# Dopant drift in a vacancy gradient: bound pairs and direct exchange

A substitutional dopant A that moves by changing places with vacancies V drifts when the vacancy concentration is not uniform. The comments below derive its flux in two models, both of the form

$$\mathbf J=-D_A\left(\nabla C_A+s\,C_A\nabla\ln C_V\right),\tag{1}$$

with $s=+1$ for tightly bound mobile pairs and $s=-1$ for uncorrelated direct exchange.

### 1. On what is held fixed

Both models share four premises.

- **P1.** The host is a diamond lattice with $N$ sites per unit volume and bond length $d$. Temperature $T$, electrostatic potential, Fermi level and stress are uniform, so the jump rates do not depend on position.
- **P2.** Dopants and vacancies are dilute: the site fractions $c_A=C_A/N$ and $c_V=C_V/N$ are much smaller than 1, and no clusters form. $C_V$ counts free vacancies, and $C_A$ counts dopant atoms that have no vacancy bound to them.
- **P3.** A dopant moves by swapping with a vacancy on a nearest-neighbour site, at rate $w$, and in no other way. A free vacancy swaps with a given host neighbour at rate $\nu$. The rates depend on the present configuration and not on earlier jumps.
- **P4.** Sources and sinks maintain a steady profile $C_V(\mathbf r)>0$ that the dopant does not alter. Concentrations vary over a length $\ell\gg d$, and fluxes are measured relative to the lattice.

The lattice has two sublattices of $N/2$ sites per unit volume each. From a site of the first, the four bonds point along unit vectors $\mathbf e_i$, which are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. From a site of the second they point along $-\mathbf e_i$. Adding components gives

$$\sum_i\mathbf e_i=0,\qquad \sum_i\mathbf e_i\mathbf e_i^{\mathsf T}=\tfrac43\,\mathbb 1.\tag{2}$$

### 2. On the word "uncorrelated"

Take a bond with ends 1 and 2. A dopant crosses from 1 to 2 at rate $w$ times the joint probability of finding A on 1 and V on 2. The premise of **uncorrelated direct exchange** is that there is no binding and that this probability is the product $c_A(1)\,c_V(2)$. The vacancy left behind by a swap is thus treated as lost at once among the other vacancies. The net rate of crossing is

$$r_{12}=w\left[c_A(1)\,c_V(2)-c_A(2)\,c_V(1)\right].\tag{3}$$

In each term the vacancy fraction belongs to the site where the dopant *arrives*. A dopant therefore jumps more often towards the side with more vacancies.

### 3. On passing from one bond to a flux

Place the ends at $\mathbf r\mp\boldsymbol\delta/2$, with $\boldsymbol\delta=d\,\mathbf e_i$, and expand about the midpoint. Expression (3) changes sign with $\boldsymbol\delta$, so even orders cancel:

$$r_{12}=w\,\boldsymbol\delta\cdot\left(c_A\nabla c_V-c_V\nabla c_A\right)+O(\delta^3).$$

The flux is the net dopant displacement per unit volume and time. Every bond has one end on the first sublattice, so there are $N/2$ bonds of each direction per unit volume. Multiplying $r_{12}$ by $\boldsymbol\delta$, summing over directions and using (2),

$$\mathbf J=\frac N2\,wd^2\sum_i\mathbf e_i\,\mathbf e_i\cdot\left(c_A\nabla c_V-c_V\nabla c_A\right)=\tfrac23wd^2\left(C_A\nabla c_V-c_V\nabla C_A\right).$$

Since $\nabla c_V=c_V\nabla\ln C_V$,

$$\mathbf J=-D_A\left(\nabla C_A-C_A\nabla\ln C_V\right),\qquad D_A=\tfrac23wd^2\,\frac{C_V}{N}.\tag{4}$$

This is (1) with $s=-1$, to first order in the gradients.

### 4. On how a bound pair can move at all

A swap turns a nearest-neighbour pair end for end, and a second swap undoes the first. To make progress, the vacancy has to leave the dopant's side and return along another bond.

Put the dopant at the origin, on the first sublattice. The surrounding sites are:

- 4 first neighbours at $d\,\mathbf e_i$;
- 12 second neighbours at $d(\mathbf e_i-\mathbf e_j)$, with $j\ne i$;
- 12 third neighbours at $d(\mathbf e_i-\mathbf e_j+\mathbf e_m)$, with $i,j,m$ all different.

The last expression is symmetric in $i$ and $m$, so a third neighbour joins the second neighbours $(i,j)$ and $(m,j)$. The vacancy can thus go from first neighbour $i$ to first neighbour $m$ through the shells 2, 3, 2, along a six-membered ring that contains the dopant. No bond joins two first neighbours or two second neighbours, because sites of one shell lie on one sublattice, and each second neighbour is bonded to a single first neighbour. A pair that is to migrate without breaking must therefore stay bound out to the third shell.

The pair model is accordingly a square well. A vacancy on any of these 28 sites is bound with energy $E_b>0$. Inside the well it swaps with host atoms at rate $\nu$. It enters along a bond at rate $\nu$ and leaves at rate $\nu e^{-E_b/k_BT}$, in accord with detailed balance; $k_B$ is Boltzmann's constant. The premise of **tight binding** is that a pair migrates over many bond lengths before it breaks, so that its motion is calculated with the outward jumps left out.

### 5. On the diffusivity of the pair

All rates inside the well equal their reverse rates, so the 28 configurations are equally probable. Four of them permit a swap, and the dopant jumps at the mean rate $\Gamma=4w/28=w/7$.

To find how successive jumps are related, let $\mathbf H$ be the mean unit vector of the dopant's *next* jump, given the present site of the vacancy. For first neighbour $i$, the threefold symmetry about the bond requires $\mathbf H_i=\eta\,\mathbf e_i$ with some number $\eta$. At any site, $\mathbf H$ is the rate-weighted average over the possible next events.

A third neighbour has two bonds inside the well, so its value is $(\mathbf H_{ij}+\mathbf H_{mj})/2$. A second neighbour has three, one to a first neighbour and two to third neighbours:

$$3\mathbf H_{ij}=\eta\,\mathbf e_i+\tfrac12\sum_{m\ne i,j}\left(\mathbf H_{ij}+\mathbf H_{mj}\right).$$

With $\mathbf G_j=\sum_{i\ne j}\mathbf H_{ij}$ this reads $\tfrac52\mathbf H_{ij}=\eta\,\mathbf e_i+\tfrac12\mathbf G_j$. Summing over the three $i\ne j$ and using (2) gives $\mathbf G_j=-\eta\,\mathbf e_j$. Hence

$$\mathbf H_{ij}=\tfrac15\eta\,(2\mathbf e_i-\mathbf e_j),\qquad\sum_{j\ne i}\mathbf H_{ij}=\tfrac75\eta\,\mathbf e_i.$$

From a first neighbour the vacancy either swaps with the dopant or moves to one of three second neighbours, so

$$(w+3\nu)\,\eta=w+\tfrac75\nu\eta,\qquad\eta=\frac{5w}{5w+8\nu}.$$

After a dopant jump along the unit vector $\mathbf n$, the vacancy lies in the direction $-\mathbf n$. The next jump then has mean direction $-\eta\,\mathbf n$, and by repetition the $n$-th later one has $(-\eta)^n\mathbf n$. For a large number $M$ of jumps the mean square displacement is $Md^2f$, with the correlation factor

$$f=1+2\sum_{n=1}^\infty(-\eta)^n=\frac{1-\eta}{1+\eta}=\frac{4\nu}{5w+4\nu}.$$

Diffusion in a cubic lattice is isotropic. Setting $M=\Gamma t$ and equating the mean square displacement to $6D_Pt$ gives

$$D_P=\tfrac16\Gamma f d^2=\frac{2\,w\nu\,d^2}{21\,(5w+4\nu)}.\tag{5}$$

This vanishes if either $w$ or $\nu$ does: both the swap and the trip round the ring are needed. It does not contain $C_V$, because the pair brings its own vacancy. The pair concentration $C_P$ therefore obeys Fick's law with a constant coefficient. An unpaired dopant has no vacant neighbour and is immobile, so the whole dopant flux is

$$\mathbf J=-D_P\nabla C_P.\tag{6}$$

### 6. On the mass-action law

Each second neighbour has one bond leading out of the well and each third neighbour has two, 36 in all. Take the sites just outside to be vacant with probability $c_V$. An unpaired dopant then captures a vacancy at rate $36\nu c_V\equiv k_+C_V$. A pair, averaged over its 28 configurations, breaks at rate $k_-$. Thus

$$k_+=\frac{36\,\nu}{N},\qquad k_-=\tfrac97\,\nu e^{-E_b/k_BT},\qquad K\equiv\frac{k_+}{k_-}=\frac{28}{N}\,e^{E_b/k_BT}.\tag{7}$$

The balance equations are

$$\partial_tC_A=-k_+C_AC_V+k_-C_P,\qquad\partial_t(C_A+C_P)=D_P\nabla^2C_P.$$

The first can be rearranged to

$$C_P=KC_AC_V+\frac{\partial_tC_A}{k_-}.\tag{8}$$

**Local equilibrium** means dropping the last term. At a fixed local total $C_A+C_P$, the first balance equation makes this term decay with time $t$ at the rate $k_-+k_+C_V$. To estimate the term after this initial transient, define the migration length $\lambda=\sqrt{D_P/k_-}$. With $C_P=KC_AC_V$, the second balance equation gives $(1+KC_V)\,\partial_tC_A=D_P\nabla^2C_P$. To this order the dropped term is at most $\lambda^2|\nabla^2C_P|$ in magnitude, a fraction of order $\lambda^2/\ell^2$ of $C_P$. For tight binding and local equilibrium we therefore take as premises

$$d\ll\lambda\ll\ell,\qquad t\gg\frac1{k_-+k_+C_V}.$$

A pair travels many bond lengths, but breaks before it has crossed the profile. In a stationary state the last term of (8) is zero, and the condition $\lambda\ll\ell$ is not needed.

### 7. On the second term in the pair flux

Insert $C_P=KC_AC_V$ into (6). By P1, $K$ is uniform, and the product rule gives

$$\mathbf J=-D_PK\left(C_V\nabla C_A+C_A\nabla C_V\right),$$

that is,

$$\mathbf J=-D_A\left(\nabla C_A+C_A\nabla\ln C_V\right),\qquad D_A=D_PKC_V.\tag{9}$$

This is (1) with $s=+1$. Here the vacancy concentration counts at the place where the dopant *departs*. More pairs form where vacancies are plentiful, and they then wander without directional bias, so dopant leaves such regions.

In both (4) and (9), $D_A$ is proportional to $C_V$. For equal $w$ and $C_V$, equations (5) and (7) give the ratio

$$\frac{D_A^{\text{pair}}}{D_A^{\text{exch}}}=\frac{(wfd^2/42)\;28\,e^{E_b/k_BT}}{\tfrac23wd^2}=f\,e^{E_b/k_BT}.\tag{10}$$

The Boltzmann factor enters because the concentration of dopants with a vacant neighbour is $C_P/7=4c_VC_Ae^{E_b/k_BT}$ for pairs and $4c_VC_A$ for direct exchange. The factor $f$ comes from the reversed swaps.

### 8. On which concentration is meant

In (9), $C_A$ is the unpaired dopant. The conserved quantity is the total, $C_T=C_A+C_P=C_A(1+KC_V)$. The paired fraction is

$$\theta=\frac{C_P}{C_T}=\frac{KC_V}{1+KC_V},\qquad\nabla\theta=\theta(1-\theta)\nabla\ln C_V.$$

Writing (6) as $\mathbf J=-D_P\nabla(\theta C_T)$ gives

$$\mathbf J=-D_P\theta\left[\nabla C_T+(1-\theta)\,C_T\nabla\ln C_V\right].\tag{11}$$

Equation (9) therefore holds for the total concentration when $KC_V\ll1$. This is compatible with tight binding, which concerns the lifetime of a pair, whereas $\theta$ also depends on the supply of vacancies. As $\theta\to1$ the drift term disappears, because additional vacancies can no longer make additional pairs. For direct exchange there are no pairs, and $C_T=C_A$.

### 9. On why the same swap gives opposite signs

For dilute species the chemical potentials are $\mu_A=k_BT\ln c_A$ and $\mu_V=k_BT\ln c_V$, up to constants. Equation (1) becomes

$$\mathbf J=-\frac{D_AC_A}{k_BT}\,\nabla(\mu_A+s\,\mu_V).$$

A pair takes up a dopant and a free vacancy at one place and releases both at another, which changes the free energy by $\Delta\mu_A+\Delta\mu_V$. A direct exchange moves a dopant one way and a free vacancy the other way, which changes it by $\Delta\mu_A-\Delta\mu_V$. The number $s$ thus counts the vacancies carried along with each dopant atom.

Writing $\mathbf J=-D_A\nabla C_A+\mathbf vC_A$ identifies the drift velocity

$$\mathbf v=-s\,D_A\nabla\ln C_V=-s\,\frac{D_A}{C_V}\,\nabla C_V.\tag{12}$$

Pairs carry dopant down the vacancy gradient, and direct exchange carries it up. Since $D_A/C_V$ is constant, starting from a uniform $C_A$ the total concentration begins to change at the rate

$$\partial_tC_T=s\,\frac{D_A}{C_V}\,C_A\nabla^2C_V.$$

At a vacancy peak with $\nabla^2C_V<0$, pairs dig a hollow and exchange builds a hump. For uniform $C_V$ both laws reduce to Fick's law, so the value of $D_A$ does not determine $s$.

### 10. On "unbound" as against "uncorrelated"

The factorisation in comment 2 is a premise additional to the absence of binding. To separate the two, let the dopant be a labelled host atom, with $w=\nu$ and $E_b=0$, and do not factorise. To first order in the gradients, two special cases fix the flux.

With uniform $C_V$, the atom jumps at rate $4\nu c_V$. Its diffusivity is $\tfrac23\nu d^2c_Vf_0$, where $f_0$ is the correlation factor of this walk, defined by the mean square displacement $Md^2f_0$ after $M$ jumps.

With labels spread at random over a uniform fraction $C_A/N$ of the atoms, the labelled flux is that fraction of the total atom flux, because the jumps take no notice of labels. The atom flux is minus the vacancy flux $-\tfrac23\nu d^2\nabla C_V$.

Adding the two contributions, to lowest order in $c_V$,

$$\mathbf J=-\tfrac23\nu d^2c_V\left(f_0\nabla C_A-C_A\nabla\ln C_V\right).$$

The drift is again up the vacancy gradient, and zero flux gives $C_A\propto C_V^{1/f_0}$. The equal weight of the two terms in (4) corresponds to $f_0=1$, which the factorisation imposes.

### 11. On zero flux, and whether it is reached

Define $u=C_AC_V^{\,s}$. Equation (1) is then

$$\mathbf J=-D_AC_V^{-s}\,\nabla u.$$

The prefactor is positive, so the flux vanishes throughout a connected region if and only if $u$ is uniform there:

$$C_A\propto\frac1{C_V}\quad\text{(pairs)},\qquad C_A\propto C_V\quad\text{(direct exchange)}.\tag{13}$$

The first relation says that $C_P$ is uniform. The second says that (3) vanishes on every bond. Neither describes thermal equilibrium, since P4 keeps $\mu_V$ non-uniform.

Now take a slab $-L\le x\le L$ whose faces pass no dopant. Write $C_T=\rho u$, where $\rho=K+1/C_V$ for pairs and $\rho=C_V$ for exchange. Conservation of dopant fixes the uniform value,

$$u_\infty=\frac{\int C_T\,dx}{\int\rho\,dx}.\tag{14}$$

Use $\rho\,\partial_tu=-\partial_xJ$ and integrate by parts, with $J=0$ at both faces:

$$\frac{d}{dt}\int\rho\,(u-u_\infty)^2dx=2\int J\,\partial_xu\,dx=-2\int D_AC_V^{-s}\,(\partial_xu)^2dx.$$

By (14), $u-u_\infty$ has zero mean with weight $\rho$. For continuous positive weights on a finite interval, the Poincaré inequality then bounds the last integral from below by a positive constant times $\int\rho\,(u-u_\infty)^2dx$. The latter decays at least exponentially, so every initial profile relaxes to (13).

### 12. Illustration: arsenic across a vacancy-rich implanted layer

Represent arsenic in silicon by the lattice model above. All its material parameters are assumed, and the results are those of the model. Assume $N$ = 5 × 10²² cm⁻³ and the rates $\nu$ = 10⁹ s⁻¹ and $w$ = 10⁹ s⁻¹ at the given temperature of 1200 K. For the pair case, assume $E_b$ = 1.0 eV. The cubic cell holds 8 sites, so $d=(\sqrt3/4)(8/N)^{1/3}$ = 0.235 nm.

With $x$ measured from the centre of the implanted layer, let

$$C_V=C_0\,g(x),\qquad g(x)=1+S\,e^{-x^2/2\sigma^2},$$

with assumed values $C_0$ = 10¹³ cm⁻³, $S$ = 9 and $\sigma$ = 50 nm. The closed slab has $L$ = 200 nm and a mean total arsenic concentration $\bar C$ = 10¹⁷ cm⁻³.

Equations (5) and (7) give $f$ = 0.444, $D_P$ = 5.85 × 10⁻⁹ cm²/s, $K$ = 8.87 × 10⁻¹⁸ cm³ and $k_-$ = 8.12 × 10⁴ s⁻¹. The migration length is $\lambda$ = 2.68 nm, more than ten times $d$ and less than a tenth of $\sigma$, in line with the premise of comment 6. At the vacancy peak the paired fraction is $\theta$ = 8.86 × 10⁻⁴. The diffusivity ratio (10) is 7040.

Let $D_0$ be the value of $D_A$ at $C_V=C_0$. By (12), the drift speed is greatest at $x=\pm\sigma$, where $g$ is steepest, and

$$v(\sigma)=s\,\frac{D_0S}{\sigma}\,e^{-1/2}.$$

A positive value points away from the layer. With angle brackets for an average over the slab, (13) and (14) give the stationary profiles

$$C_A^{\text{pair}}=\frac{\bar C}{g\,\left(\langle1/g\rangle+KC_0\right)},\qquad C_A^{\text{exch}}=\frac{\bar C\,g}{\langle g\rangle}.$$

The Gaussian integral gives

$$\langle g\rangle=1+\sqrt{\frac\pi2}\,\frac{S\sigma}{L}\,\operatorname{erf}\frac{L}{\sqrt2\,\sigma},$$

which is 3.82, and numerical integration gives $\langle1/g\rangle$ = 0.516.

| Quantity | Bound pairs | Direct exchange |
|---|---|---|
| $D_0$ (cm²/s) | 5.19 × 10⁻¹³ | 7.37 × 10⁻¹⁷ |
| $v(\sigma)$ (nm/s) | 5.66 | −8.04 × 10⁻⁴ |
| Stationary $C_A(0)$ (cm⁻³) | 1.94 × 10¹⁶ | 2.62 × 10¹⁷ |
| Stationary $C_A(L)$ (cm⁻³) | 1.93 × 10¹⁷ | 2.63 × 10¹⁶ |
| $C_A(0)/C_A(L)$ | 0.100 | 9.97 |
| Stationary share of all arsenic in $-\sigma<x<\sigma$ (%) | 5.67 | 56.9 |

A uniform profile has 25 % of the arsenic in $-\sigma<x<\sigma$. In the same vacancy profile, bound pairs lower this share to 5.67 % and direct exchange raises it to 56.9 %, and the two centre-to-face ratios are reciprocal, as (13) requires.

The hollow dug by bound pairs falls to 0.194 times $\bar C$ at the centre of the layer, where the hump built by direct exchange reaches 2.62 times $\bar C$. The plot shows both stationary profiles over one half of the symmetric slab, in the same vacancy profile with $S$ = 9 and $\sigma$ = 50 nm. The curves cross on the flank of the layer and level off towards the face at $L$ = 200 nm, where the vacancy excess has died away and $C_A/\bar C$ is 1.93 for pairs and 0.263 for exchange.

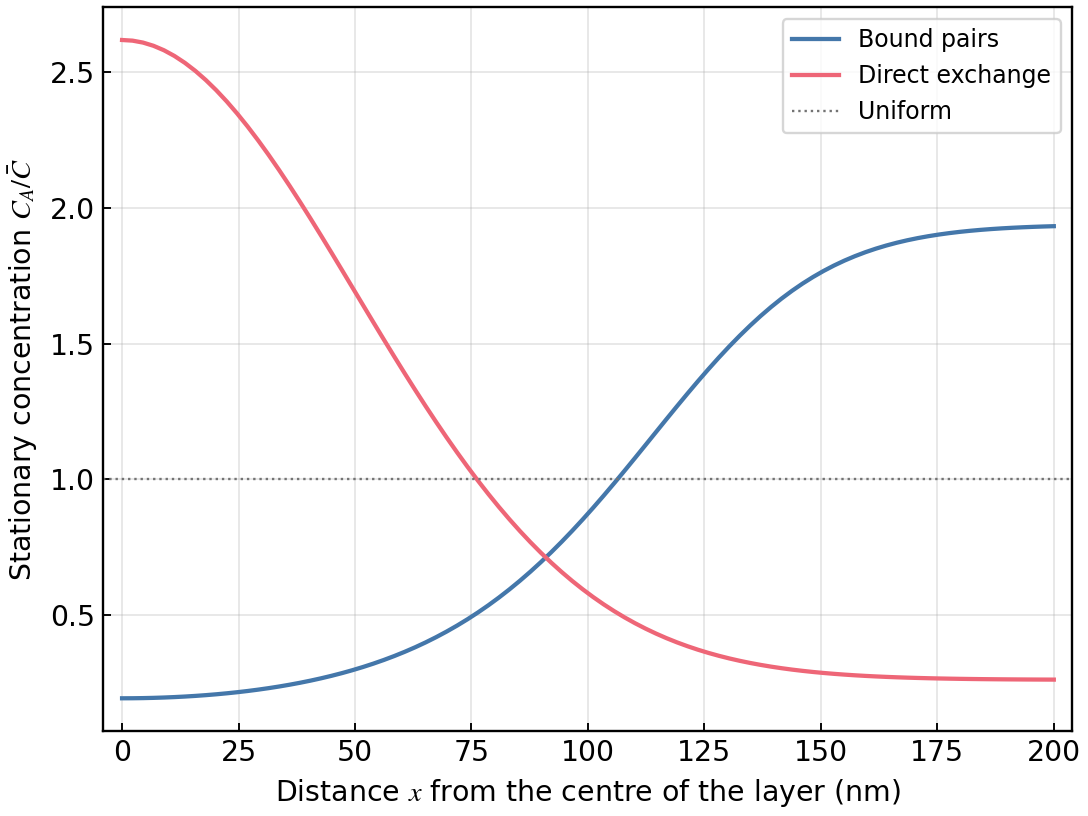

